# Relaxation time of the oxygen nucleation barrier in a low-oxygen wafer

## Problem

A silicon wafer holds dissolved oxygen at $C_O$ = 4 × 10¹⁷ $\mathrm{cm^{-3}}$ and is annealed at 650 °C. I treat it as a model system with these assumed parameters:

- oxygen solubility at the anneal temperature, $C_O^*$ = 5 × 10¹⁴ $\mathrm{cm^{-3}}$
- oxygen diffusivity, $D$ = 2 × 10⁻¹⁵ $\mathrm{cm^2\,s^{-1}}$
- interface energy of a precipitate, $\sigma$ = 0.7 $\mathrm{J\,m^{-2}}$
- oxygen atoms per unit volume of precipitate, $C_p$ = 4.6 × 10²² $\mathrm{cm^{-3}}$

The nuclei are unstrained spheres. They gain and lose one oxygen atom at a time, and diffusion through the silicon limits the exchange. The dissolved oxygen forms an ideal dilute solution of constant concentration, and point defects add nothing to the free energy.

1. Find the relaxation time $t_r$ of the nucleation barrier.
2. The anneal starts with single oxygen atoms and no clusters. Find the delay before clusters arrive steadily at a size of 20 atoms, and at 40 atoms.
3. Find the factor by which $t_r$ shortens if the wafer holds 8 × 10¹⁷ $\mathrm{cm^{-3}}$ of oxygen instead, at the same temperature.

## Solution

### The barrier

I count size by the number $n$ of oxygen atoms in a nucleus of radius $r$, and treat $n$ as continuous when I differentiate:

$$n=\frac{4\pi}{3}r^3C_p,\qquad \frac{dr}{dn}=\frac{1}{4\pi r^2C_p}.$$

With $S=C_O/C_O^*$, the free energy of forming the nucleus from dissolved atoms is

$$G(n)=-n\,k_BT\ln S+4\pi r^2\sigma .$$

Its slope is

$$G'(n)=-k_BT\ln S+\frac{2\sigma}{C_p r}.$$

The slope vanishes at the critical radius

$$r_c=\frac{2\sigma}{C_p k_BT\ln S},$$

which lets me write

$$\frac{G'(n)}{k_BT}=\ln S\left(\frac{r_c}{r}-1\right).$$

One more derivative, taken at the critical size $n_c=\frac{4\pi}{3}r_c^3C_p$, gives the curvature of the barrier top:

$$G''(n_c)=-\frac{k_BT\ln S}{r_c}\,\frac{1}{4\pi r_c^2C_p}=-\frac{k_BT\ln S}{3n_c}.$$

I define the Zeldovich factor $Z$ by this curvature:

$$Z^2=-\frac{G''(n_c)}{2\pi k_BT}=\frac{\ln S}{6\pi n_c}.$$

### Attachment and detachment

For a sphere that captures each arriving atom, the steady diffusion profile at distance $\rho$ from its centre is $C_O(1-r/\rho)$. The inward flow through any surrounding sphere is the attachment rate

$$B(n)=4\pi rDC_O .$$

Atoms also leave. Let $C_r$ be the dissolved concentration in equilibrium with a nucleus of radius $r$. Putting $C_r$ in place of $C_O$ in $G'=0$ gives

$$C_r=C_O^*\exp\!\left(\frac{2\sigma}{C_pk_BT\,r}\right)=C_O\exp\!\left(\frac{G'(n)}{k_BT}\right).$$

The detachment rate is therefore $A(n)=4\pi rDC_r=B(n)\,e^{G'(n)/k_BT}$, and the mean growth rate is

$$v(n)=B(n)\left[1-e^{G'(n)/k_BT}\right].$$

### The relaxation time

I set $n=n_c+x$ and expand to first order in $x$. The bracket vanishes at $n_c$, so the derivative of $B$ drops out:

$$\frac{dx}{dt}=-\frac{B_cG''(n_c)}{k_BT}\,x=2\pi Z^2B_c\,x\equiv\frac{x}{t_r},\qquad B_c=4\pi r_cDC_O .$$

A displacement from the top thus grows on average as $e^{t/t_r}$. To see why $t_r$ is also a relaxation time, I look at the density $f(x,t)$ of clusters near the top, with the attachment rate held at $B_c$:

$$\frac{\partial f}{\partial t}=-\frac{\partial}{\partial x}\left(\frac{x f}{t_r}\right)+B_c\frac{\partial^2 f}{\partial x^2}.$$

A deviation from the steady density that is flat in $x$ has no diffusion term and decays as $e^{-t/t_r}$.

Inserting $Z^2$, $B_c$ and $n_c$ gives

$$t_r=\frac{1}{2\pi Z^2B_c}=\frac{3n_c}{B_c\ln S}=\frac{4\pi r_c^3C_p}{4\pi r_cDC_O\ln S},$$

$$\boxed{t_r=\frac{C_p\,r_c^2}{D\,C_O\ln(C_O/C_O^*)}}$$

The units are $\mathrm{cm^{-3}\,cm^2}/(\mathrm{cm^2\,s^{-1}\,cm^{-3}})=\mathrm{s}$.

### Part 1: numbers

The temperature is $T$ = 923.15 K, so $k_BT$ = 1.27 × 10⁻²⁰ J. The supersaturation gives $\ln S$ = 6.68.

The critical radius is

$r_c$ = 2 × (0.7 $\mathrm{J\,m^{-2}}$) / [(4.60 × 10²⁸ $\mathrm{m^{-3}}$) × (1.27 × 10⁻²⁰ J) × 6.68] = 0.357 nm.

This corresponds to $n_c$ = 8.78 oxygen atoms, with $Z$ = 0.201 and $B_c$ = 3.59 × 10⁻⁴ $\mathrm{s^{-1}}$.

For the relaxation time I use $r_c$ = 3.57 × 10⁻⁸ cm:

- numerator: $C_pr_c^2$ = (4.6 × 10²² $\mathrm{cm^{-3}}$) × (3.57 × 10⁻⁸ cm)² = 5.87 × 10⁷ $\mathrm{cm^{-1}}$
- denominator: $DC_O\ln S$ = (2 × 10⁻¹⁵ $\mathrm{cm^2\,s^{-1}}$) × (4 × 10¹⁷ $\mathrm{cm^{-3}}$) × 6.68 = 5350 $\mathrm{cm^{-1}\,s^{-1}}$

The quotient is **$t_r$ = 1.10 × 10⁴ s, or 3.05 hours**. The route through $1/(2\pi Z^2B_c)$ gives 1.10 × 10⁴ s.

### Part 2: from relaxation time to delay

Here I keep $n$ as a whole number. Let $f_n$ be the concentration of clusters with $n$ atoms. Single atoms stay at constant $f_1$, and a cluster is counted and removed when it first reaches $N$ atoms, so $f_N=0$. For $2\le n\le N-1$,

$$\frac{df_n}{dt}=B_{n-1}f_{n-1}+A_{n+1}f_{n+1}-(B_n+A_n)f_n .$$

I measure time as $\theta=t/t_r$. Since $t_rB_c=3n_c/\ln S$ and $r\propto n^{1/3}$, the scaled rates are

$$b_n=t_rB_n=\frac{3n_c}{\ln S}\left(\frac{n}{n_c}\right)^{1/3},\qquad a_n=t_rA_n=b_n\exp\!\left\{\ln S\left[\left(\frac{n_c}{n}\right)^{1/3}-1\right]\right\}.$$

They contain $n_c$ and $\ln S$ but no diffusivity. Hence the delay has the form

$$t_d=t_r\,\varphi(n_c,\ln S,N),$$

and this is the sense in which $t_r$ sets its scale.

To get $\varphi$, I collect the $f_n$ into a vector $\mathbf f$ and write $d\mathbf f/d\theta=\mathbf s-K\mathbf f$. The matrix $K$ has these elements:

- $K_{n,n}=b_n+a_n$
- $K_{n+1,n}=-b_n$
- $K_{n-1,n}=-a_n$

The source $\mathbf s$ feeds the size $n=2$ alone. Starting without clusters,

$$\mathbf f(\theta)=\left(1-e^{-K\theta}\right)\mathbf f_s,\qquad \mathbf f_s=K^{-1}\mathbf s .$$

The flux $J$ into size $N$ is proportional to $f_{N-1}$ and tends to a steady value $J_s$. At late times the number of arrivals per volume is $J_s(t-t_d)$, where

$$\varphi=\frac{t_d}{t_r}=\int_0^\infty\left(1-\frac{J}{J_s}\right)d\theta=\frac{(K^{-1}\mathbf f_s)_{N-1}}{(\mathbf f_s)_{N-1}}=\frac{(K^{-2})_{N-1,2}}{(K^{-1})_{N-1,2}} .$$

The strength of the source cancels. Evaluating the matrices with the values of Part 1 gives:

- for $N$ = 20: $\varphi$ = 4.14, so **$t_d$ = 12.6 hours**
- for $N$ = 40: $\varphi$ = 8.06, so **$t_d$ = 24.6 hours**

Both delays are longer than $t_r$. The second is longer than the first because it includes the growth from 20 to 40 atoms.

### Part 3: more oxygen

The critical radius itself depends on $C_O$, so I insert it before comparing wafers:

$$t_r=\frac{4\sigma^2}{C_p(k_BT)^2D\,C_O\,(\ln S)^3}.$$

At fixed temperature, $\sigma$, $C_p$, $D$ and $C_O^*$ stay the same. With primes for the wafer that holds more oxygen,

$$\frac{t_r}{t_r'}=\frac{C_O'}{C_O}\left(\frac{\ln S'}{\ln S}\right)^3 .$$

Here $\ln S'$ = 7.38, and the ratio is 2.69. The relaxation time falls from 3.05 hours to **1.13 hours**. The concentration ratio contributes a factor of 2.0 through faster attachment. The remaining factor of 1.34 comes from the larger driving force, which shrinks the critical nucleus and enters once more through $\ln S$ in the denominator.

The plot below shows the relaxation time against the oxygen concentration at 650 °C, with $C_O^*$, $D$, $\sigma$ and $C_p$ held fixed. The second curve starts from the first wafer's $t_r$ and keeps only the factor $1/C_O$ from attachment, so the two curves cross at that wafer's concentration. The full $t_r$ falls more steeply, and the gap between the curves at the second marked concentration is the contribution of the larger driving force.

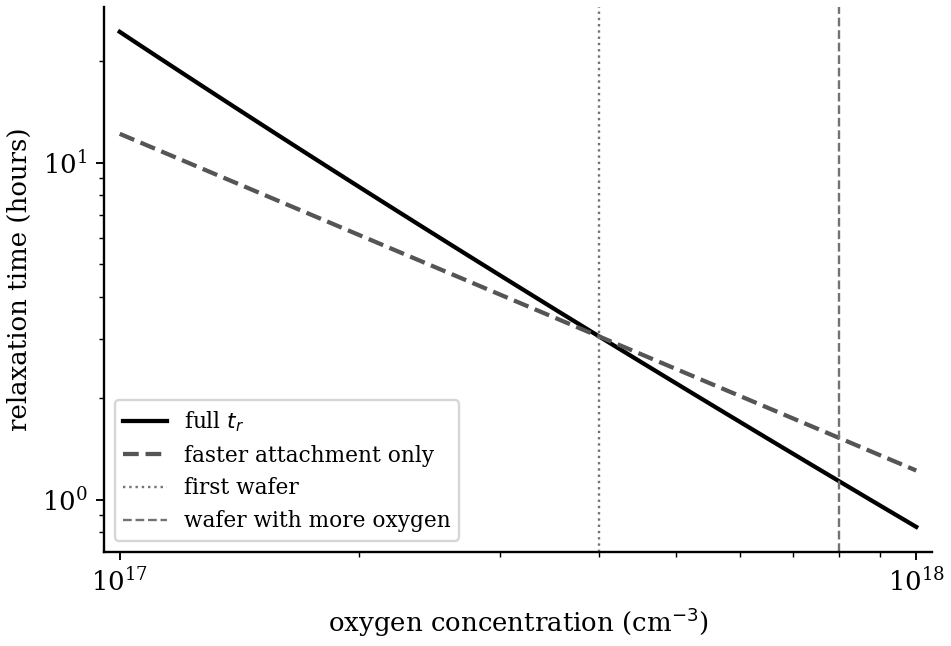

These times belong to the model with the assumed $C_O^*$, $D$, $\sigma$ and $C_p$.